Spinor metric, index raising and the d-vector: a singlet pair amplitude in a model of niobium

Conventions

A spinor χ is a column (χ↑, χ↓), quantised along z and written with a lower index. Matrices are written row by row. The marks *, ᵀ and † denote complex conjugation, transposition and Hermitian conjugation. A scalar added to a matrix stands for that multiple of the unit matrix. The Pauli matrices are σx = [[0, 1], [1, 0]], σy = [[0, −i], [i, 0]] and σz = [[1, 0], [0, −1]]. For vectors u and v with complex components they obey

(u·σ)(v·σ) = u·v + i(u×v)·σ.  (1)

The dot product contains no conjugation, and |u|² = u·u*. An active, right-handed rotation by an angle φ about a real unit vector n acts as χ → Uχ, with

U = U_n(φ) = exp(−iφ n·σ/2) = cos(φ/2) − i sin(φ/2) n·σ.  (2)

This matrix is unitary and has determinant 1. The spinor metric is

ε = iσy = [[0, 1], [−1, 0]],  εᵀ = ε† = ε⁻¹ = −ε.

An index is raised by χ^α = Σ_β ε^αβ χ_β, where ε^αβ are the elements of ε. A rank-2 spinor Δ_αβ with two lower indices transforms as Δ → UΔUᵀ. Weights and spin averages refer to the normalised state of two spins whose coefficients are proportional to Δ_αβ.

Results

I. The metric is invariant under rotations:

UᵀεU = UεUᵀ = ε.  (3)

II. The metric connects a spinor with its conjugate:

σyσ*σy = −σ,  εU* = Uε.  (4)

Hence εχ* transforms like χ, and the raised spinor εχ transforms like χ*.

III. Every rank-2 spinor splits into a scalar ψ (singlet) and a vector d (triplet):

Δ = (ψ + d·σ)ε = [[−dx + i dy, ψ + dz], [−ψ + dz, dx + i dy]].  (5)

The inverse relations are

ψ = (Δ↑↓ − Δ↓↑)/2,  dz = (Δ↑↓ + Δ↓↑)/2,
dx = (Δ↓↓ − Δ↑↑)/2,  dy = (Δ↑↑ + Δ↓↓)/(2i).  (6)

Under the rotation (2), ψ is unchanged and

d → d cos φ + (n×d) sin φ + n(n·d)(1 − cos φ).  (7)

IV. With N = |ψ|² + |d|² and the real vectors p = ψd* + ψ*d and q = i d×d*,

ΔΔ† = N + (p + q)·σ.  (8)

For a pure triplet this becomes ΔΔ† = |d|² + i(d×d*)·σ. The amplitude is called unitary if ΔΔ† is a multiple of the unit matrix. The singular values s₊ and s₋ of Δ, the triplet weight w and the mean total spin are

s±² = N ± √(|p|² + |q|²),  w = |d|²/N,  ⟨S⟩ = ħq/N.  (9)

Problem

A niobium film is represented by a model superconductor. For one pair of opposite wave vectors k and −k its pair amplitude is

Δ_αβ(k) = g⟨c(k, α) c(−k, β)⟩,

where c annihilates an electron and the real constant g gives Δ the dimension of energy. The film is assumed to carry the pure singlet Δ₀ = ψ₀ε, with an assumed value ψ₀ = 1.5 meV for both k and −k.

The pair passes through two model layers. Each layer is taken to act linearly on the spin of each partner, with a matrix A(k) for the first and A(−k) for the second, so that

Δ(k) → A(k) Δ(k) A(−k)ᵀ.  (10)

The first layer is a spin rotator with A(±k) = U_y(±θ) and an assumed angle θ = 40°. The second is a spin filter with A(±k) = T = [[a, 0], [0, b]] and assumed real transmission amplitudes a = 0.9 and b = 0.5. All numerical results belong to this model and its assumed parameters.

(a) Let V = U_x(φ) with the given angle φ = 60°. Find χ = V(1, 0) and its partner εχ*, and express Δ₀ through these two spinors.

(b) Find ψ, d and the triplet weight behind the rotator. Is the amplitude unitary?

(c) Find ψ and d behind the filter, and check that they satisfy fermion antisymmetry.

(d) Behind the filter, find ΔΔ† for the triplet part. Find the singular values and the mean spin of the whole amplitude.

(e) Rotate both spins of the amplitude behind the filter by V, and find the new d-vector, matrix and mean spin.

Answers

(a) With η = εχ*, the singlet is Δ₀ = ψ₀(ηχᵀ − χηᵀ), with the same ψ₀ for every spin axis.

(b) ψ₁ = 1.15 meV, d₁ = (0, −0.964 i, 0) meV and w₁ = 0.413. The amplitude is unitary.

(c) ψ₂ = 0.517 meV and d₂ = (−0.270, −0.511 i, 0) meV.

(d) The triplet part gives (0.334 + 0.276 σz) meV² and is nonunitary. The whole amplitude has s₊ = 0.997 meV, s₋ = 0.457 meV and a mean spin of 0.459 ħ along z.

(e) d₃ = (−0.270, −0.256 i, −0.443 i) meV and ⟨S⟩ = (0, −0.397, 0.229) ħ, while ψ keeps its value.

Proof of the results

I. For any 2×2 matrix A, the product AᵀεA is antisymmetric because ε is. It is therefore a multiple of ε, and its upper right element is A₁₁A₂₂ − A₂₁A₁₂ = det A. The same argument applies to Aᵀ, so

AᵀεA = AεAᵀ = (det A)ε.  (11)

Setting A = U gives (3). For any two spinors ξ and χ, the contraction Σ_α ξ_α χ^α = ξᵀεχ = ξ↑χ↓ − ξ↓χ↑ is consequently a scalar.

II. The matrices σx and σz are real and anticommute with σy, while σy is imaginary and σy² = 1. Each of the three components thus obeys σyσ*σy = −σ, which is the same as εσ*ε⁻¹ = −σ. Conjugating (2) gives U* = cos(φ/2) + i sin(φ/2) n·σ*, and therefore εU*ε⁻¹ = U. This proves (4). When χ → Uχ,

εχ* → εU*χ* = U(εχ*).

Since ε is real, the conjugate of εU* = Uε is εU = U*ε. It gives εχ → U*(εχ), the transformation law of χ*.

III. Raising the second index of Δ gives the elements Σ_γ ε^βγ Δ_αγ, which form the matrix M = Δεᵀ. The transpose of εU = U*ε is Uᵀεᵀ = εᵀU†, so

M → UΔUᵀεᵀ = UMU†.

The unit matrix and the Pauli matrices form a basis of the 2×2 matrices. Hence M = ψ + d·σ, with ψ = (tr M)/2 and d = tr(σM)/2. Multiplication by ε from the right gives (5), and sums and differences of its elements give (6). The singlet term is antisymmetric and the triplet term is symmetric, so

Δᵀ = (−ψ + d·σ)ε.  (12)

The map M → UMU† leaves the trace, and with it ψ, unchanged. For the vector part, (1) gives

(d·σ)(n·σ) − (n·σ)(d·σ) = −2i(n×d)·σ,
(n·σ)(d·σ)(n·σ) = [2n(n·d) − d]·σ.

Inserting (2) then yields

U(d·σ)U† = [d cos²(φ/2) + 2(n×d) sin(φ/2) cos(φ/2) + (2n(n·d) − d) sin²(φ/2)]·σ,

and the double-angle formulas reduce the bracket to (7).

IV. Because εε† = 1,

ΔΔ† = (ψ + d·σ)(ψ* + d*·σ) = |ψ|² + |d|² + (ψd* + ψ*d)·σ + i(d×d*)·σ,

where (1) was used with u = d and v = d*. This is (8). Conjugation reverses both the sign of i and the order of the cross product, so q is real. The vector p is a combination of d and d* and is therefore perpendicular to q. The matrix (p + q)·σ is traceless and has the square |p|² + |q|², which gives the eigenvalues s±² in (9).

The squared norm of the two-spin state is tr(ΔΔ†) = 2N. By (5), the singlet contributes 2|ψ|² to it and the triplet 2|d|², which gives w. The mean spin of the first partner is

⟨S₁⟩ = (ħ/2) tr(σΔΔ†)/(2N) = ħ(q + p)/(2N).

For the second partner Δ is replaced by Δᵀ. By (12) this reverses p and keeps q, so ⟨S₂⟩ = ħ(q − p)/(2N). The sum is ħq/N, which completes (9), and the difference is ⟨S₁ − S₂⟩ = ħp/N.

Solution

(a) By (2), V = [[cos(φ/2), −i sin(φ/2)], [−i sin(φ/2), cos(φ/2)]]. Its first column is χ, and the partner follows by conjugation and multiplication by ε:

χ = (cos(φ/2), −i sin(φ/2)) = (0.866, −0.500 i),
η = εχ* = (i sin(φ/2), −cos(φ/2)) = (0.500 i, −0.866).

The partner of the unrotated spinor (1, 0) is (0, −1). Applying V to (0, −1) gives the same η, as result II requires.

For any normalised χ the partner is η = (χ↓*, −χ↑*). The matrix ηχᵀ − χηᵀ is antisymmetric, with upper right element |χ↑|² + |χ↓|² = 1, so it equals ε. Thus

Δ₀ = ψ₀(ηχᵀ − χηᵀ),

with ψ₀ = 1.5 meV whichever spin axis χ defines.

(b) Write U = U_y(θ). Then A(−k) = U† and A(−k)ᵀ = U*. Equations (10) and (4) give

Δ₁ = ψ₀UεU* = ψ₀U²ε = ψ₀(cos θ − i sin θ σy)ε.

Comparison with (5) shows that

ψ₁ = ψ₀ cos θ = 1.15 meV,
d₁ = (0, −iψ₀ sin θ, 0) = (0, −0.964 i, 0) meV,

and the matrix is Δ₁ = ψ₀[[sin θ, cos θ], [−cos θ, sin θ]]. The triplet weight is w₁ = sin²θ = 0.413.

Since ψ₁ is real and d₁* = −d₁, both p and q vanish. Hence Δ₁Δ₁† = ψ₀² = 2.25 meV². The amplitude is unitary and its mean spin is zero.

(c) The filter multiplies each element of Δ₁ by a for every up index and by b for every down index:

Δ₂ = TΔ₁Tᵀ = ψ₀[[a² sin θ, ab cos θ], [−ab cos θ, b² sin θ]]
= [[0.781, 0.517], [−0.517, 0.241]] meV.

Equation (6) gives ψ₂ = abψ₀ cos θ = 0.517 meV. The singlet is thus multiplied by det T = ab, in agreement with (11). The vector is d₂ = (−X, −iY, 0), where

X = (a² − b²)ψ₀ sin θ/2 = 0.270 meV,
Y = (a² + b²)ψ₀ sin θ/2 = 0.511 meV.

The electron operators anticommute, so Δ(−k) = −Δ(k)ᵀ. By (12) this requires ψ to be even and d to be odd in k. In the model, exchanging k and −k reverses θ. The scalar ψ₂ is proportional to cos θ and the vector d₂ to sin θ, so both conditions hold.

(d) The components of d₂ give

|d₂|² = X² + Y² = (a⁴ + b⁴)ψ₀² sin²θ/2 = 0.334 meV².

The vector q lies along z, with

qz = i(dx dy* − dy dx*) = 2XY = (a⁴ − b⁴)ψ₀² sin²θ/2 = 0.276 meV².

For the triplet part Δt = (d₂·σ)ε, result IV gives

ΔtΔt† = |d₂|² + qz σz = [[0.610, 0], [0, 0.0581]] meV².

The diagonal elements are (Y + X)² and (Y − X)², the squares of the ↑↑ and ↓↓ elements of Δ₂. They differ, so the triplet part is nonunitary. The formula for qz shows that both layers are needed for this: qz vanishes for θ = 0 and also for a = b.

For the whole amplitude,

N = ψ₂² + |d₂|² = 0.601 meV²,
p = (−2ψ₂X, 0, 0) = (−0.279, 0, 0) meV²,
√(|p|² + |q|²) = 0.393 meV².

Equation (9) then gives s₊ = 0.997 meV and s₋ = 0.457 meV. The triplet weight is w₂ = 0.555, and the mean spin lies along z with ⟨Sz⟩ = ħqz/N = 0.459 ħ.

The filter raises the triplet weight from w₁ to w₂ at every angle between the pure singlet at θ = 0 and the pure triplet at a right angle, and it gives the pair a mean spin that grows in proportion to w₂. The curves show both weights and ⟨Sz⟩/ħ against θ for fixed a = 0.9 and b = 0.5. Even for the pure triplet the mean spin reaches only ħ(a⁴ − b⁴)/(a⁴ + b⁴) = 0.826 ħ, because the filter still passes part of the ↓↓ element.

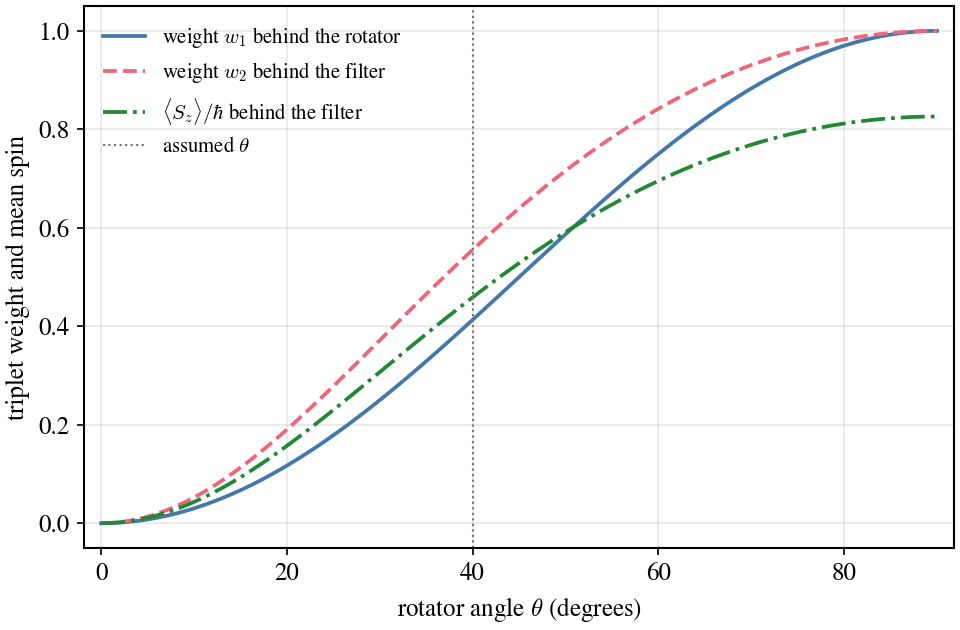

The determinant provides a check. The product of the singular values equals |det Δ₂|, and det Δ₂ = (det T)² det Δ₁ = a²b²ψ₀² = 0.456 meV². The values found above give s₊s₋ = 0.456 meV².

(e) By result III the scalar stays at ψ₃ = ψ₂ = 0.517 meV. Equation (7), with n along x, gives

d₃ = (−X, −iY cos φ, −iY sin φ) = (−0.270, −0.256 i, −0.443 i) meV.

By (5) the elements of Δ₃ = VΔ₂Vᵀ are

Δ↑↑ = X + Y cos φ = 0.525 meV,
Δ↓↓ = −X + Y cos φ = −0.0145 meV,
Δ↑↓ = ψ₂ − iY sin φ = (0.517 − 0.443 i) meV,
Δ↓↑ = −ψ₂ − iY sin φ = (−0.517 − 0.443 i) meV.

Direct multiplication confirms the first element. The two off-diagonal elements of Δ₂ cancel in it, leaving (Y + X) cos²(φ/2) − (Y − X) sin²(φ/2) = X + Y cos φ.

The rotation (7) is real and proper, so it turns d*, p and q in the same way as d. It leaves N, w, s₊ and s₋ unchanged. With the value of qz from part (d), the mean spin becomes

⟨S⟩ = (ħqz/N)(0, −sin φ, cos φ) = (0, −0.397, 0.229) ħ.